# Poole–Frenkel slope for leakage through a polar nitride barrier

**Lecturer:** We take an AlGaN or InAlN barrier of thickness $d$ between a Schottky gate and GaN. Here $q>0$ is the elementary charge, and $\varepsilon_s$ and $\varepsilon_\infty$ are the absolute static and high-frequency permittivities of the barrier. The reverse bias $V_R\ge 0$ makes the gate negative with respect to the channel. The axis $x$ runs from gate to channel. $F$ is the magnitude of the barrier field, and $J$ is the magnitude of the current density carried by electrons from gate to channel. Logarithms are taken of numerical values in fixed units.

## Problem 1: Which field acts in the barrier?

*The interface carries a positive polarisation sheet charge $\sigma$ and an electron gas of density $n_s$, with $qn_s<\sigma$. The barrier has no net space charge, and the field in the GaN below the gas is zero. Find $F$, first from $n_s$ and then as a function of $V_R$.*

**Student:** Isn't it just $V_R/d$?

**Lecturer:** Apply Gauss's law to a flat box around the interface. The GaN side contributes no flux, so all of it leaves through the barrier side:

$$\varepsilon_s F=\sigma-qn_s .$$

The field points from the interface to the gate, so the force on an electron points towards the channel. At zero bias the density is $n_0$, and the field is

$$F_0=\frac{\sigma-qn_0}{\varepsilon_s}>0 .$$

**Student:** And when I apply the bias?

**Lecturer:** Take as premises that the Schottky barrier height, the band offset and the Fermi energy of the gas above its band edge stay fixed. The added voltage then drops across the barrier alone:

$$F=F_0+\frac{V_R}{d},\qquad n_s=n_0-\frac{\varepsilon_s V_R}{qd}.$$

The second formula follows by putting the first into Gauss's law. Since $n_s$ cannot be negative, the pair holds up to $V_p=qn_0d/\varepsilon_s$.

## Problem 2: How far does the field lower the escape barrier?

*A trap is neutral when filled and has charge $+q$ when empty. Its electron escapes into a continuum of dislocation-related states, whose edge lies $\phi_t$ above the trap level at zero field. Find the lowering $\Delta$ of the escape barrier.*

**Lecturer:** Put the trap at the origin and measure energy from the continuum edge there, without the trap's own potential. The edge follows the electrostatic potential, so along the force

$$U(x)=-\frac{q^2}{4\pi\varepsilon_\infty x}-qFx,\qquad x>0 .$$

Setting $U'(x)=0$ gives the top of the barrier:

$$x_0=\sqrt{\frac{q}{4\pi\varepsilon_\infty F}} .$$

Both terms of $U(x_0)$ equal $-qFx_0$. Hence

$$\Delta=2qFx_0=q\sqrt{\frac{qF}{\pi\varepsilon_\infty}} .$$

**Student:** The electron could leave at an angle. Why look along the force?

**Lecturer:** On a ray at angle $\theta<90^\circ$ to the force, replace $F$ by $F\cos\theta$. The maximum on that ray lies at $-\Delta\sqrt{\cos\theta}$, which is lowest at $\theta=0$. The point $x_0$ is therefore the lowest pass.

**Student:** You used $\varepsilon_s$ for the field and $\varepsilon_\infty$ for the attraction. That looks inconsistent.

**Lecturer:** The two permittivities belong to two time scales. The field $F$ is set by charges at rest, to which the ions have responded. For the escape we take as a premise that the electron crosses the pass in a time short against a lattice vibration period. The ions then keep the arrangement they had around the filled, neutral trap. The electrons of the solid alone screen the new charge $+q$, which gives $\varepsilon_\infty$.

## Problem 3: How many electrons are in the continuum?

*Filled traps have density $N_f$, which the gate keeps constant. Each releases its electron at the rate $\nu e^{-(\phi_t-\Delta)/kT}$. Empty traps of density $N_e$ capture electrons at the rate $c\,n$ each, where $n$ is the density in the continuum. The trap level is not shifted by the field, and $\nu$ and $c$ do not depend on it. Negatively charged acceptors have density $N_a$. Find how $n$ depends on $\Delta$.*

**Lecturer:** In the steady state, release equals capture. Neutrality requires $N_e=N_a+n$. Together these give

$$n(n+N_a)=K,\qquad K=\frac{\nu N_f}{c}\,e^{-(\phi_t-\Delta)/kT}.$$

**Student:** So $n$ isn't simply proportional to $e^{\Delta/kT}$?

**Lecturer:** Differentiate. From $(2n+N_a)\,dn=dK$ and $K=n(n+N_a)$,

$$\frac{d\ln n}{d\ln K}=\frac{n+N_a}{2n+N_a}.$$

This tends to 1 for $n\ll N_a$ and to $1/2$ for $n\gg N_a$. Since $\ln K$ contains $\Delta/kT$, the premise $n\ll N_a$ leads to

$$n=\frac{\nu N_f}{cN_a}\,e^{-(\phi_t-\Delta)/kT}.$$

We keep this compensated case. Without compensation, the exponent would carry $\Delta/2kT$.

**Student:** Does it matter that the electron enters dislocation-related states and not the conduction band?

**Lecturer:** It changes $\phi_t$, which is counted from the edge of the continuum that receives the electron. The lowering $\Delta$ doesn't contain $\phi_t$, so the field dependence stays the same.

## Problem 4: Why does the total field multiply the electron density?

*Electrons in the continuum have mobility $\mu$ and obey the Einstein relation $D=\mu kT/q$. Their density is $n_g$ at the gate end, given by Problem 3, and $n_c$ at the channel end. Find $J$.*

**Student:** I have an objection ready. At $V_R=0$ the field is $F_0$, which isn't zero. Then $J=q\mu nF$ predicts a current without a bias.

**Lecturer:** That formula leaves out diffusion. With both contributions,

$$\frac{J}{q}=\mu Fn-D\frac{dn}{dx}.$$

For constant $J$ and $F$ the solution is $n=A+Be^{qFx/kT}$, with $J=q\mu FA$. The two end densities fix $A$:

$$J=q\mu F\,\frac{n_g-n_c\,e^{-qFd/kT}}{1-e^{-qFd/kT}} .$$

Zero current at zero bias requires $n_c=n_g(F_0)\,e^{qF_0d/kT}$. Take as a premise that the continuum at the channel end stays in equilibrium with the channel under bias. The energy between the continuum edge there and the channel Fermi level stays fixed under the premises of Problem 1, so $n_c$ keeps this value.

**Student:** Then how large is the return flow once I apply $V_R$?

**Lecturer:** Use $(F-F_0)d=V_R$. The ratio of the return term to the forward term is

$$r=\frac{n_g(F_0)}{n_g(F)}\,e^{-qV_R/kT}\le e^{-qV_R/kT},$$

because $n_g$ rises with $F$. For $r\ll1$ and $e^{-qFd/kT}\ll1$,

$$J=q\mu n_gF .$$

The factor is the total field $F$, with the part $F_0$ that exists at zero bias included.

## Problem 5: What is the slope, and what happens if $F_0$ is left out?

*Find the slope of $\ln(J/F)$ against $\sqrt F$ for field-independent $\mu$. Then find the slope obtained when $G=V_R/d$ is used in place of $F$ on both axes.*

**Lecturer:** Insert $n_g$ from Problem 3 and $\Delta$ from Problem 2:

$$\ln\frac JF=\ln C+S\sqrt F,\qquad S=\frac{q}{kT}\sqrt{\frac{q}{\pi\varepsilon_\infty}},$$

with $C=q\mu\,\nu N_f\,e^{-\phi_t/kT}/(cN_a)$. At fixed temperature $C$ is constant, so the plot is a straight line of slope $S$.

**Student:** But $F_0$ is a constant too. Surely it goes into the intercept?

**Lecturer:** It sits under the square root. With $F=F_0+G$,

$$\ln\frac JG=\ln C+\ln\frac{F_0+G}{G}+S\sqrt{F_0+G}.$$

Differentiating with respect to $\sqrt G$ gives

$$\frac{d\ln(J/G)}{d\sqrt G}=S\sqrt{\frac{G}{F_0+G}}-\frac{2F_0}{\sqrt G\,(F_0+G)} .$$

The first term is smaller than $S$, and the second lowers the result further. The apparent slope also varies with $G$, so leaving out $F_0$ changes more than the intercept.

## Problem 6: A Schottky gate on InAlN/GaN

*A model InAlN barrier of thickness 10 nm on GaN is held at 300 K. The assumed parameters are relative permittivities of 11 (static) and 5 (high-frequency), a polarisation charge $\sigma/q$ of 2.7 × 10¹³ cm⁻², a zero-bias electron density $n_0$ of 2.3 × 10¹³ cm⁻² and a trap depth $\phi_t$ of 1 eV. Find the Poole–Frenkel slope and the rise of the leakage current between reverse biases of 1 V and 3 V.*

**Lecturer:** Start with the field. Problem 1 gives $F_0$ = 0.0658 V/nm, and the electron gas is emptied at $V_p$ = 3.78 V. All the biases we use lie below that.

**Student:** Before you use the short formula for $J$, show me that the return flow can be dropped.

**Lecturer:** At 1 V the ratio $r$ is 3.05 × 10⁻²⁰, and $e^{-qFd/kT}$ is 1.40 × 10⁻²⁸. Both fall as $V_R$ rises, so the short formula serves for the whole interval.

For the slope, choose $F_1=1$ V/nm as the unit of field. The slope against $\sqrt{F/F_1}$ is the pure number

$$S\sqrt{F_1}=\frac{q}{kT}\sqrt{\frac{qF_1}{\pi\varepsilon_\infty}},$$

which equals 41.5. The last column below is the change of $\ln(J/F)$ from its value at 1 V.

| $V_R$ (V) | $F$ (V/nm) | $\sqrt{F/F_1}$ | $\Delta$ (eV) | change of $\ln(J/F)$ |
|---|---|---|---|---|
| 1 | 0.166 | 0.407 | 0.437 | 0 |
| 2 | 0.266 | 0.516 | 0.553 | 4.50 |
| 3 | 0.366 | 0.605 | 0.649 | 8.20 |

**Student:** Does a barrier top still exist at the highest bias? The lowering is a sizeable part of $\phi_t$.

**Lecturer:** The top lies $\phi_t-\Delta$ = 0.351 eV above the trap level at 3 V, so escape over the top still needs thermal energy. The pass also fits into the barrier layer: at 1 V it lies $x_0$ = 1.32 nm from the trap, and it moves closer as $F$ grows.

The current ratio contains the exponential and the factor $F$:

$$\frac{J(V_3)}{J(V_1)}=\frac{F(V_3)}{F(V_1)}\exp\!\left[S\left(\sqrt{F(V_3)}-\sqrt{F(V_1)}\right)\right],$$

where $V_1$ and $V_3$ are the lowest and highest bias in the table. The ratio is 8070.

**Student:** Suppose I ignore $F_0$ and draw a line through the two end points with $V_R/d$ on both axes. What do I get?

**Lecturer:** That line has slope 34.1 in the same unit, against the true 41.5. Since $S\propto\varepsilon_\infty^{-1/2}$, you would infer a relative permittivity of 7.40, although the model contains 5.

The local slope of $\ln(J/G)$ against $\sqrt G$, with $G=V_R/d$, is plotted against $V_R$ for this 10 nm barrier at 300 K, with the permittivities, $\sigma$ and $n_0$ held at their model values. It rises from 29.7 at 1 V to 36.9 at 3 V and stays below the true slope throughout. The line through the two end points hides this variation behind a single value.

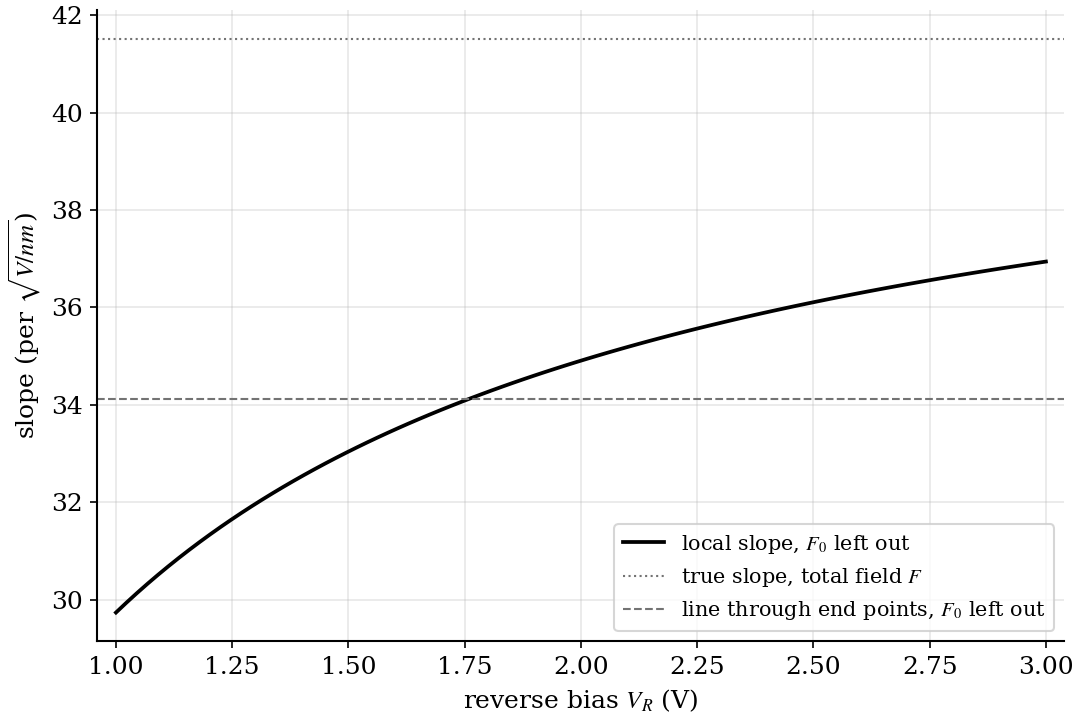

**Student:** And if I keep the right field but put the static permittivity into $S$?

**Lecturer:** Then you predict a slope of 28.0, because $S$ is multiplied by $\sqrt{\varepsilon_\infty/\varepsilon_s}$. For this model the Poole–Frenkel slope is 41.5 per $\sqrt{\text{V/nm}}$, with the total barrier field on the axis and the high-frequency permittivity in the Coulomb attraction.